# Notes: how the apparent activation energy responds in a tBOC carbonate resist with a weaker arylsulfonic acid

**Question.** A tBOC carbonate film is baked with a weaker arylsulfonic acid, and the apparent activation energy of deprotection is known. I now change one thing at a time: the acid is made weaker still, the bake is made hotter, the carbonate sites are diluted, or the acid loading is doubled. Which way does the apparent activation energy move, and by how much?

## Premises

I treat a model film with these properties:

- Acid binds reversibly to a carbonate site, and this protonation stays at equilibrium because cleavage is slow.
- The protonated carbonate cleaves with rate constant $k_1=A\,e^{-E_1/RT}$, with $A$ and $E_1$ constant. The later steps are fast and return the proton.
- The total acid density $H$ is constant and much smaller than the density $M$ of uncleaved sites, so $M$ is also the density of free sites. Acid binds to nothing else.
- The binding constant is $K=v\,e^{-\Delta H/RT}$, with constant enthalpy $\Delta H$ and constant $v$, which has the unit of volume and holds the entropy of binding.

With $\kappa=KM$, the bound fraction of the acid is

$$\theta=\frac{\kappa}{1+\kappa},\qquad r=k_1\theta H,$$

where $r$ is the number of sites cleaved per volume and time. I define the apparent activation energy at fixed $M$ and $H$ as $E_{app}=RT^2\,\partial\ln r/\partial T$. The barrier contributes $E_1$. For the bound fraction, $d\ln\theta/d\ln\kappa=1-\theta$ and $RT^2\,\partial\ln\kappa/\partial T=\Delta H$. Hence

$$E_{app}=E_1+(1-\theta)\,\Delta H .$$

My reference state is a bake at 380 K with assumed values $E_1=$ 110 kJ/mol, $\Delta H=$ −20 kJ/mol and $\kappa=$ 0.5. This gives $\theta=$ 0.333 and $E_{app}=$ 96.7 kJ/mol. The numbers below belong to this model.

## Prediction by reasoning

Binding is exothermic here, so warming releases acid from the sites. That loss offsets part of the gain from faster cleavage, and $E_{app}$ lies below $E_1$. The offset is weighted by the free fraction $1-\theta$.

**Fewer sites.** I replace half of the carbonate units by units that neither bind acid nor cleave, keeping sites in excess. Less acid is bound, the free fraction grows, and the negative $\Delta H$ counts for more. $E_{app}$ must fall. It cannot pass below $E_1+\Delta H$, so the drop is smaller than $\theta|\Delta H|=$ 6.67 kJ/mol.

**Hotter bake.** I raise the temperature to 390 K. Exothermic binding weakens, $\theta$ falls, and $E_{app}$ falls under the same bound. Had binding been endothermic, $\theta$ would have risen and a positive $\Delta H$ would have counted for less. $E_{app}$ would again have fallen.

**More acid.** Doubling $H$ with sites still in excess doubles $r$ at every temperature. The logarithmic slope is untouched, so $E_{app}$ does not move.

**Weaker acid.** I represent a weaker acid by a less negative binding enthalpy, $\Delta H+\delta$ with $\delta>0$, at unchanged $v$, $A$ and $E_1$. Two effects now compete:

1. The offset per free acid shrinks, which raises $E_{app}$.
2. More acid is free, which gives the offset more weight and lowers $E_{app}$.

For a small step, the first effect is $(1-\theta)\delta$. The second follows from $d\theta=-\theta(1-\theta)\,\delta/RT$ and equals $-\theta(1-\theta)|\Delta H|\,\delta/RT$. The second wins if $\theta|\Delta H|>RT$. Here $RT=$ 3.16 kJ/mol, which is less than the 6.67 kJ/mol found above. A slightly weaker acid should therefore *lower* $E_{app}$.

A large step must do the opposite. While the new enthalpy is still negative, the new $E_{app}$ is at least $E_1+\Delta H+\delta$. It therefore lies above the old value whenever $\delta>\theta|\Delta H|$. I try assumed steps of 1 and 8 kJ/mol. The second exceeds this threshold, so I expect a rise of at least 1.33 kJ/mol.

## Calculation

Differentiating the result, with $\theta$ allowed to respond, gives three slopes:

$$\frac{\partial E_{app}}{\partial\ln M}=-\theta(1-\theta)\,\Delta H,$$

$$\frac{\partial E_{app}}{\partial T}=-\theta(1-\theta)\frac{(\Delta H)^2}{RT^2},$$

$$\frac{\partial E_{app}}{\partial\Delta H}=(1-\theta)\left(1+\frac{\theta\,\Delta H}{RT}\right).$$

The second slope contains the square of $\Delta H$, which confirms that its sign does not depend on the sign of $\Delta H$. For the slope estimates I multiply by the change in $\ln M$, $T$ or $\Delta H$. For the full values I recompute $\kappa$, then $\theta$, then $E_{app}$. Energies are in kJ/mol, and the last column is the new rate divided by the reference rate.

| Change | New $\theta$ | Slope estimate of shift | Full shift | New $E_{app}$ | Rate ratio |
|---|---:|---:|---:|---:|---:|
| Sites halved | 0.200 | −3.08 | −2.67 | 94 | 0.600 |
| Bake at 390 K | 0.298 | −0.740 | −0.701 | 96.0 | 2.19 |
| Acid doubled | 0.333 | 0 | 0 | 96.7 | 2 |
| Acid weaker by 1 kJ/mol | 0.267 | −0.740 | −0.593 | 96.1 | 0.801 |
| Acid weaker by 8 kJ/mol | 0.0382 | −5.92 | 1.79 | 98.5 | 0.115 |

All predicted signs hold. In the last row the slope estimate has the wrong sign, because the slope itself changes sign on the way.

## Where the acid response turns

To find the turning point, I set $x=-\Delta H/RT>0$ and write $\kappa=b\,e^{x}$ with $b=vM$. At fixed $T$ and $M$, the slope with respect to $\Delta H$ vanishes when $\theta x=1$. Since $\theta x$ rises steadily from zero with $x$, this happens once. Inserting $\theta$ gives $\kappa(x-1)=1$, or

$$(x-1)\,e^{x-1}=\frac{1}{e\,b}.$$

With $W$ the principal Lambert function, defined by $W(z)e^{W(z)}=z$, the solution is

$$x_*=1+W\!\left(\frac{1}{e\,b}\right).$$

At this point $(1-\theta)x_*=x_*-1$, so the lowest apparent activation energy is

$$E_{app,min}=E_1-RT\,W\!\left(\frac{1}{e\,b}\right).$$

For the model film, the turn comes at $\Delta H=$ −17.4 kJ/mol, where $E_{app}=$ 95.7 kJ/mol. This enthalpy lies between those of the two weakened acids. Starting from the reference acid, weakening first lowers $E_{app}$ to this minimum and then raises it.

The condition $\theta x=1$ marks the minimum of $E_{app}$ as a function of $\Delta H$, plotted here at 380 K with $E_1=$ 110 kJ/mol and $b$ fixed at its value for the model film. From left to right, the three acids are the reference and those weakened by 1 and 8 kJ/mol. The first two lie on the falling branch, while the third lies beyond the minimum and above the reference.

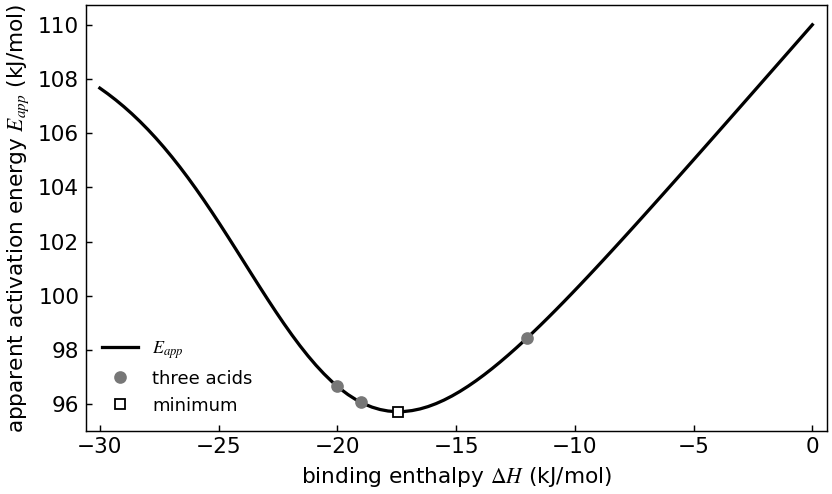

The rate has no such turn. At fixed temperature it follows $\theta$, which decreases throughout as the acid weakens. The slightly weaker acid thus gives both a lower $E_{app}$ and a slower deprotection. In this model, a lower apparent activation energy does not imply a lower cleavage barrier: $E_1$ was the same in every row.